# Contractivity of the trace distance

## 1. Premises and conventions

I work on complex Hilbert spaces of finite dimension: an input space $\mathcal H_A$ and an output space $\mathcal H_B$, whose dimensions may differ. The identity on either is $I$. I write $A\ge 0$, and call $A$ positive, when $\langle\psi|A|\psi\rangle\ge 0$ for every vector $\psi$. Such an operator is Hermitian, has non-negative eigenvalues and has a positive square root. The relation $A\le B$ means $B-A\ge 0$.

My premises are these three.

- **States.** A state is an operator $\rho\ge 0$ with $\operatorname{Tr}\rho=1$.
- **Measurements.** A measurement is a positive operator-valued measure (POVM), a finite family $M_m\ge 0$ with $\sum_m M_m=I$. Outcome $m$ occurs with probability $\operatorname{Tr}(M_m\rho)$. I call any operator $E$ with $0\le E\le I$ an effect.
- **Maps.** The map $\mathcal N$ takes operators on $\mathcal H_A$ to operators on $\mathcal H_B$. It is linear, it is positive ($X\ge 0$ implies $\mathcal N(X)\ge 0$), and it preserves the trace ($\operatorname{Tr}\mathcal N(X)=\operatorname{Tr}X$). It therefore takes states to states.

I do not assume complete positivity, which is the stronger demand that $\mathcal N\otimes\mathrm{id}$ be positive for an auxiliary system of any finite dimension.

The trace norm is $\|X\|_1=\operatorname{Tr}\sqrt{X^\dagger X}$. For Hermitian $X$ it equals the sum of the absolute values of the eigenvalues. I define the trace distance of two states, and the variational distance of two probability distributions, by

$$D(\rho,\sigma)=\tfrac12\|\rho-\sigma\|_1,\qquad \delta(p,q)=\tfrac12\sum_m|p_m-q_m|. \tag{1}$$

From these premises I derive that $\mathcal N$ cannot increase $D$, and that $D$ is the largest $\delta$ that a POVM can produce from the two states.

## 2. A lemma on positive operators

Let $A\ge 0$ and $B\ge 0$, and put $C=B^{1/2}A^{1/2}$. Cyclicity of the trace gives

$$\operatorname{Tr}(AB)=\operatorname{Tr}\big(A^{1/2}BA^{1/2}\big)=\operatorname{Tr}(C^\dagger C)\ge 0, \tag{2}$$

since the last trace is the sum of the squared moduli of the entries of $C$. If it vanishes, then $C=0$, so $BA=B^{1/2}CA^{1/2}=0$, and taking the adjoint gives $AB=0$. Conversely, $AB=0$ makes the trace vanish. For positive operators, $\operatorname{Tr}(AB)=0$ is thus equivalent to $AB=0$.

For an effect $E$, both $E$ and $I-E$ are positive. I apply (2) to each of them together with $A\ge 0$ and obtain

$$0\le\operatorname{Tr}(EA)\le\operatorname{Tr}A. \tag{3}$$

## 3. The Jordan decomposition

The difference $\Delta=\rho-\sigma$ is Hermitian. By the spectral theorem, $\Delta=\sum_j d_j|j\rangle\langle j|$ with real $d_j$ and an orthonormal basis $|j\rangle$. I sort the eigenvalues by sign:

$$\Delta_+=\sum_{d_j>0}d_j|j\rangle\langle j|,\qquad \Delta_-=\sum_{d_j<0}|d_j|\,|j\rangle\langle j|.$$

Both operators are positive, and they are built from mutually orthogonal eigenvectors. This is the Jordan decomposition,

$$\Delta=\Delta_+-\Delta_-,\qquad \Delta_\pm\ge 0,\qquad \Delta_+\Delta_-=0. \tag{4}$$

The sum of the traces of the two parts is $\sum_j|d_j|=2D(\rho,\sigma)$. The difference of their traces is $\operatorname{Tr}\rho-\operatorname{Tr}\sigma=0$. Solving these two relations, I find

$$\operatorname{Tr}\Delta_+=\operatorname{Tr}\Delta_-=D(\rho,\sigma). \tag{5}$$

Let $P=\sum_{d_j>0}|j\rangle\langle j|$ be the projector onto the support of $\Delta_+$. It satisfies $P\Delta_+=\Delta_+$ and $P\Delta_-=0$, so that

$$\operatorname{Tr}(P\Delta)=\operatorname{Tr}\Delta_+=D(\rho,\sigma). \tag{6}$$

Now I take an arbitrary effect $E$. The lower bound in (3) lets me drop the term with $\Delta_-$, and the upper bound controls the term with $\Delta_+$:

$$\operatorname{Tr}(E\Delta)=\operatorname{Tr}(E\Delta_+)-\operatorname{Tr}(E\Delta_-)\le\operatorname{Tr}(E\Delta_+)\le\operatorname{Tr}\Delta_+.$$

The projector $P$ is itself an effect and reaches this bound by (6). Hence

$$D(\rho,\sigma)=\max_{0\le E\le I}\operatorname{Tr}\big[E(\rho-\sigma)\big]. \tag{7}$$

Equations (6) and (3) also give $D\le\operatorname{Tr}(P\rho)\le 1$. By (1), $D$ is non-negative and vanishes when every $d_j$ is zero, that is, when $\rho=\sigma$.

## 4. The contraction

I abbreviate $D=D(\rho,\sigma)$ and $D'=D(\mathcal N(\rho),\mathcal N(\sigma))$, and I name the images of the Jordan parts $A_\pm=\mathcal N(\Delta_\pm)$. Each property of the map supplies one fact.

1. Linearity gives $\mathcal N(\rho)-\mathcal N(\sigma)=A_+-A_-$.
2. Positivity gives $A_+\ge 0$ and $A_-\ge 0$.
3. Trace preservation, with (5), gives $\operatorname{Tr}A_+=\operatorname{Tr}A_-=D$.

I make no assumption that $A_+$ and $A_-$ have orthogonal supports. Instead I apply Section 3 afresh to the two output states. Let $Q$ be the projector onto the eigenvectors of $\mathcal N(\rho)-\mathcal N(\sigma)$ with positive eigenvalues. Equation (6), written for the output pair, reads

$$D'=\operatorname{Tr}(QA_+)-\operatorname{Tr}(QA_-). \tag{8}$$

Since $Q$ is an effect and $A_\pm$ are positive, (3) gives $\operatorname{Tr}(QA_-)\ge 0$ and $\operatorname{Tr}(QA_+)\le\operatorname{Tr}A_+=D$. Inserting both into (8) yields $D'\le D$, or

$$\boxed{D\big(\mathcal N(\rho),\mathcal N(\sigma)\big)\le D(\rho,\sigma)} \tag{9}$$

This holds for every pair of states and every linear, positive, trace-preserving map between the operators of finite-dimensional spaces.

## 5. The amount lost and the case of equality

To find how much distance is lost, I subtract (8) from $D=\operatorname{Tr}A_+$:

$$D-D'=\operatorname{Tr}\big[(I-Q)A_+\big]+\operatorname{Tr}(QA_-). \tag{10}$$

The first term is the weight of $A_+$ outside the range of $Q$, and the second is the weight of $A_-$ inside it. Each is non-negative by (2).

Suppose that $D'=D$. Both terms then vanish, and the lemma turns this into $(I-Q)A_+=0$ and $QA_-=0$. The adjoint of the first relation is $A_+=A_+Q$, so $A_+A_-=A_+QA_-=0$.

Suppose conversely that $A_+A_-=0$. The adjoint relation is $A_-A_+=0$, so the two operators commute and share an eigenbasis. On each vector of that basis at least one of them vanishes. Therefore $\|A_+-A_-\|_1=\operatorname{Tr}A_++\operatorname{Tr}A_-=2D$, which means $D'=D$. I have shown that

$$D'=D\quad\Longleftrightarrow\quad\mathcal N(\Delta_+)\,\mathcal N(\Delta_-)=0. \tag{11}$$

A strict loss cannot be undone. If a linear, positive, trace-preserving map $\mathcal R$ took $\mathcal N(\rho)$ back to $\rho$ and $\mathcal N(\sigma)$ back to $\sigma$, then (9) applied to $\mathcal R$ would give $D\le D'$. This contradicts $D'<D$.

## 6. The trace distance as a maximum over measurements

A POVM turns the two states into the distributions $p_m=\operatorname{Tr}(M_m\rho)$ and $q_m=\operatorname{Tr}(M_m\sigma)$. Let $S$ be the set of outcomes with $p_m>q_m$. Both distributions are normalised, so the differences $p_m-q_m$ sum to zero, and the positive differences make up half the sum of the absolute values. Thus

$$\delta(p,q)=\sum_{m\in S}(p_m-q_m)=\operatorname{Tr}(E_S\Delta),\qquad E_S=\sum_{m\in S}M_m.$$

The operator $E_S$ is a sum of positive operators, and $I-E_S$ is the sum of the remaining ones. So $E_S$ is an effect, and (7) gives $\delta(p,q)\le D$.

For the two-outcome POVM $\{P,\,I-P\}$, equation (6) gives the differences $+D$ and $-D$, and so $\delta=D$. The bound is attained:

$$\boxed{D(\rho,\sigma)=\max_{\{M_m\}}\delta(p,q)} \tag{12}$$

Equation (12) leads to (9) by a second route. I define the adjoint map by $\operatorname{Tr}[\mathcal N^\dagger(Y)X]=\operatorname{Tr}[Y\mathcal N(X)]$ for all $X$ and $Y$. For $Y\ge 0$, positivity of $\mathcal N$ and (2) give

$$\langle\psi|\mathcal N^\dagger(Y)|\psi\rangle=\operatorname{Tr}\big[Y\mathcal N(|\psi\rangle\langle\psi|)\big]\ge 0,$$

so $\mathcal N^\dagger$ is positive. Trace preservation gives $\operatorname{Tr}[\mathcal N^\dagger(I)X]=\operatorname{Tr}X$ for all $X$, so $\mathcal N^\dagger(I)=I$. Every POVM $\{M_m\}$ on the output therefore defines a POVM $\{\mathcal N^\dagger(M_m)\}$ on the input with the same outcome probabilities. The maximum for $D'$ runs over a subset of the input measurements and cannot exceed the maximum for $D$.

I can also express $D$ as a probability. I receive one copy of $\rho$ or $\sigma$, each with prior probability $1/2$, measure it, and answer "$\rho$" with probability $f_m$ after outcome $m$. Since $0\le f_m\le 1$, the operator $E=\sum_m f_mM_m$ is an effect. My answer is correct with probability

$$\tfrac12\operatorname{Tr}(E\rho)+\tfrac12\operatorname{Tr}\big[(I-E)\sigma\big]=\tfrac12+\tfrac12\operatorname{Tr}(E\Delta).$$

Maximising with (7), I obtain the Helstrom bound for equal priors,

$$P_{\max}=\tfrac12(1+D). \tag{13}$$

By (9), no map of the assumed kind applied before the measurement can raise it.

## 7. Two levels and the depolarising map

I denote the Pauli matrices by $\tau_x,\tau_y,\tau_z$ and write

$$\rho=\tfrac12(I+\mathbf r\cdot\boldsymbol\tau),\qquad \sigma=\tfrac12(I+\mathbf s\cdot\boldsymbol\tau).$$

For a real vector $\mathbf v$, the matrix $\mathbf v\cdot\boldsymbol\tau$ is traceless and squares to $|\mathbf v|^2I$, so its eigenvalues are $\pm|\mathbf v|$. Positivity of $\rho$ is therefore the condition $|\mathbf r|\le 1$ on its Bloch vector. The difference $\Delta=\tfrac12(\mathbf r-\mathbf s)\cdot\boldsymbol\tau$ has eigenvalues $\pm\tfrac12|\mathbf r-\mathbf s|$. For $\mathbf r\ne\mathbf s$ this gives

$$D=\tfrac12|\mathbf r-\mathbf s|,\qquad \Delta_\pm=\tfrac D2(I\pm\mathbf n\cdot\boldsymbol\tau),\qquad \mathbf n=\frac{\mathbf r-\mathbf s}{|\mathbf r-\mathbf s|}. \tag{14}$$

The optimal projector is $P=\tfrac12(I+\mathbf n\cdot\boldsymbol\tau)$, a spin measurement along $\mathbf n$.

To compare other measurements with it, I take $M_m=w_m(I+\mathbf n_m\cdot\boldsymbol\tau)$ with unit vectors $\mathbf n_m$ and weights $w_m\ge 0$. These form a POVM when $\sum_m w_m=1$ and $\sum_m w_m\mathbf n_m=0$. Using $\operatorname{Tr}(\tau_j\tau_k)=2\delta_{jk}$, I get $p_m=w_m(1+\mathbf n_m\cdot\mathbf r)$ and

$$\delta(p,q)=\tfrac12\sum_m w_m\,|\mathbf n_m\cdot(\mathbf r-\mathbf s)|. \tag{15}$$

For real $\lambda$ I define the depolarising map

$$\mathcal N_\lambda(X)=\lambda X+\tfrac12(1-\lambda)(\operatorname{Tr}X)\,I. \tag{16}$$

It is linear, preserves the trace and sends $\mathbf r$ to $\lambda\mathbf r$. Every non-zero positive operator is a positive multiple of a state, so the map is positive for $|\lambda|\le 1$. For $|\lambda|>1$ it is not, because the image of a pure state has the negative eigenvalue $(1-|\lambda|)/2$. From (14),

$$D'=|\lambda|\,D. \tag{17}$$

This agrees with (9) throughout the positive range. For $|\lambda|>1$, two distinct states with Bloch vectors no longer than $1/|\lambda|$ go to states that lie farther apart, so positivity cannot be dropped from the premises. Nor can the condition on the trace be dropped: the positive map $X\mapsto 2X$ doubles $\|\Delta\|_1$.

To locate the completely positive range, I note that $\tau_k\tau_j\tau_k$ equals $\tau_j$ for $k=j$ and $-\tau_j$ otherwise. Expanding $X$ in $I$ and the Pauli matrices then gives

$$\sum_k\tau_kX\tau_k=2(\operatorname{Tr}X)\,I-X, \tag{18}$$

and (16) becomes

$$\mathcal N_\lambda(X)=\frac{1+3\lambda}{4}\,X+\frac{1-\lambda}{4}\sum_k\tau_kX\tau_k.$$

For $-1/3\le\lambda\le 1$ this is a mixture of unitary conjugations, each of which stays positive when an auxiliary system is added. The map is then completely positive. On the state $|\Phi\rangle=(|{\uparrow\uparrow}\rangle+|{\downarrow\downarrow}\rangle)/\sqrt2$, the extension $\mathcal N_\lambda\otimes\mathrm{id}$ produces $\lambda|\Phi\rangle\langle\Phi|+\tfrac14(1-\lambda)\,I\otimes I$. Its eigenvalue on $|\Phi\rangle$ is $(1+3\lambda)/4$, which is negative for $\lambda<-1/3$. The maps with $-1\le\lambda<-1/3$ thus obey (9) without being completely positive.

## 8. Illustration: two spin states of a silicon dot

**Model.** I model the dot as a single electron spin $1/2$ with no further levels. A field $B$ along $z$ gives the Hamiltonian $H=\tfrac12E_Z\tau_z$, with $E_Z=g\mu_BB$. I assume a $g$ factor of 2 and a depolarising time $T_d$ of 1 ms. The numbers below belong to this model.

**Preparation.** The state $\rho$ is the thermal state $e^{-H/k_BT}/\operatorname{Tr}e^{-H/k_BT}$. The state $\sigma$ is the same state after an instantaneous rotation by $\pi/2$ about $y$, given by the unitary $(I-i\tau_y)/\sqrt2$, which takes $\tau_z$ to $\tau_x$. The Bloch vectors are

$$\mathbf r=-r_0(0,0,1),\qquad \mathbf s=-r_0(1,0,0),\qquad r_0=\tanh\frac{E_Z}{2k_BT}.$$

Then $\mathbf r-\mathbf s=r_0(1,0,-1)$, and (14) gives the initial distance $D_0=r_0/\sqrt2$ and the optimal axis $\mathbf n=(1,0,-1)/\sqrt2$. With a field of 1 T and a preparation temperature of 0.5 K, the splitting $E_Z$ is 0.116 meV, the polarisation $r_0$ is 0.872, and $D_0$ is 0.617.

**Noise.** After preparation I take either state to obey

$$\frac{d\rho}{dt}=-\frac{i}{\hbar}[H,\rho]+\frac{1}{4T_d}\sum_k(\tau_k\rho\,\tau_k-\rho).$$

By (18) the noise term equals $(I/2-\rho)/T_d$. I pass to the rotating frame, $\tilde\rho=U^\dagger\rho U$ with $U=e^{-iHt/\hbar}$, which removes the commutator and leaves

$$\frac{d\tilde\rho}{dt}=\frac{I/2-\tilde\rho}{T_d}.$$

The solution is $\tilde\rho(t)=\mathcal N_\lambda(\rho(0))$ with $\lambda=e^{-t/T_d}$. Unitary conjugation preserves the eigenvalues of $\Delta$, so the distance is the same in both frames, and (17) gives

$$D(t)=\frac{r_0}{\sqrt2}\,e^{-t/T_d}. \tag{19}$$

**Readout.** I compare three measurements, with axes fixed in the rotating frame, by inserting the evolved difference $\lambda r_0(1,0,-1)$ into (15).

- Along $\pm\mathbf n$, with weights $1/2$, the result is $\delta=D(t)$.
- Along $\pm z$, with weights $1/2$, it is $\delta_z=\lambda r_0/2=D(t)/\sqrt2$.
- For the tetrahedral POVM I take weights $1/4$ and the directions $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$, each divided by $\sqrt3$. The four scalar products are $\lambda r_0/\sqrt3$ times $0,\,2,\,0,\,-2$. Hence $\delta_{\rm tet}=\lambda r_0/(2\sqrt3)=D(t)/\sqrt6$.

With $P_{\max}$ from (13), the values are as follows.

| $t$ (ms) | $\lambda$ | $D(t)$ | $\delta_z$ | $\delta_{\rm tet}$ | $P_{\max}$ |
|---|---|---|---|---|---|
| 0 | 1 | 0.617 | 0.436 | 0.252 | 0.808 |
| 0.5 | 0.607 | 0.374 | 0.265 | 0.153 | 0.687 |
| 1 | 0.368 | 0.227 | 0.160 | 0.0927 | 0.613 |
| 2 | 0.135 | 0.0835 | 0.0590 | 0.0341 | 0.542 |

The distance falls from row to row, in agreement with (9). Within each row both $\delta_z$ and $\delta_{\rm tet}$ lie below $D(t)$, in agreement with (12).

**The loss.** The evolved Jordan parts are $A_\pm=\tfrac12D_0(I\pm\lambda\,\mathbf n\cdot\boldsymbol\tau)$, and $Q=P$ because $\lambda>0$. Each of the two terms in (10) equals $D_0(1-\lambda)/2$. At 0.5 ms each is 0.121, and together they make up the loss of 0.243. The product $A_+A_-=\tfrac14D_0^2(1-\lambda^2)I$ is non-zero for every $t>0$. By (11) the contraction is strict, so no linear, positive, trace-preserving map acting on the spin restores both initial states.

Finally I ask how long one copy allows the preparation to be identified with a success probability of at least $P_*$, where $1/2<P_*<(1+D_0)/2$. Setting (13) equal to $P_*$ and using (19), I find

$$t_*=T_d\ln\frac{D_0}{2P_*-1}.$$

For a target $P_*$ of 0.6, the time $t_*$ is 1.13 ms. At any later time, (9) and (13) place this target beyond every positive, trace-preserving operation on the model spin followed by any POVM.

The plot below shows $D(t)$, $\delta_z$ and $\delta_{\rm tet}$ against time for a field of 1 T, a preparation temperature of 0.5 K and a depolarising time of 1 ms. All three decay at the same rate, and $\delta_z$ and $\delta_{\rm tet}$ stay below $D(t)$, as (12) requires. The trace distance falls to the level $2P_*-1$, here 0.20, at the time $t_*$ of 1.13 ms, while the curves for the other two measurements cross it earlier.

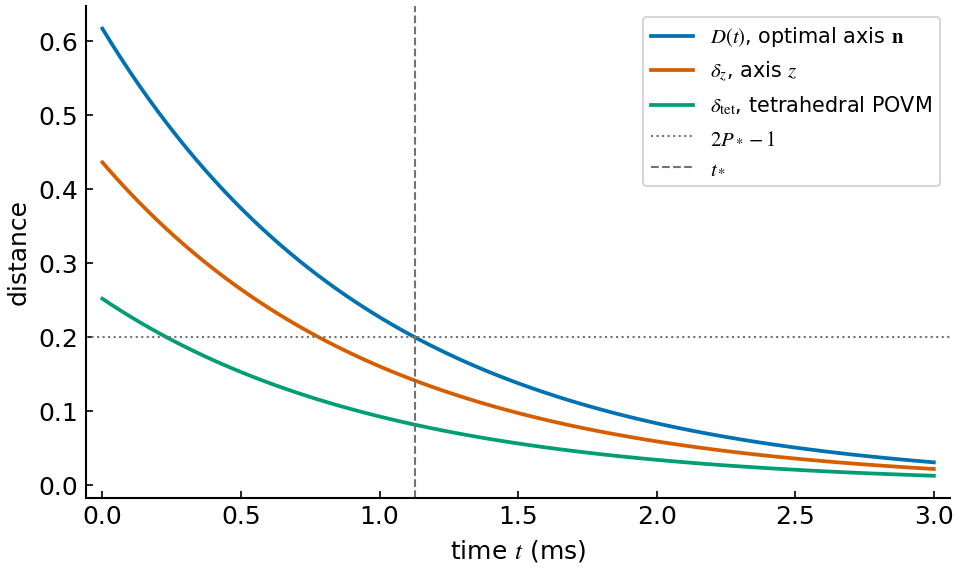

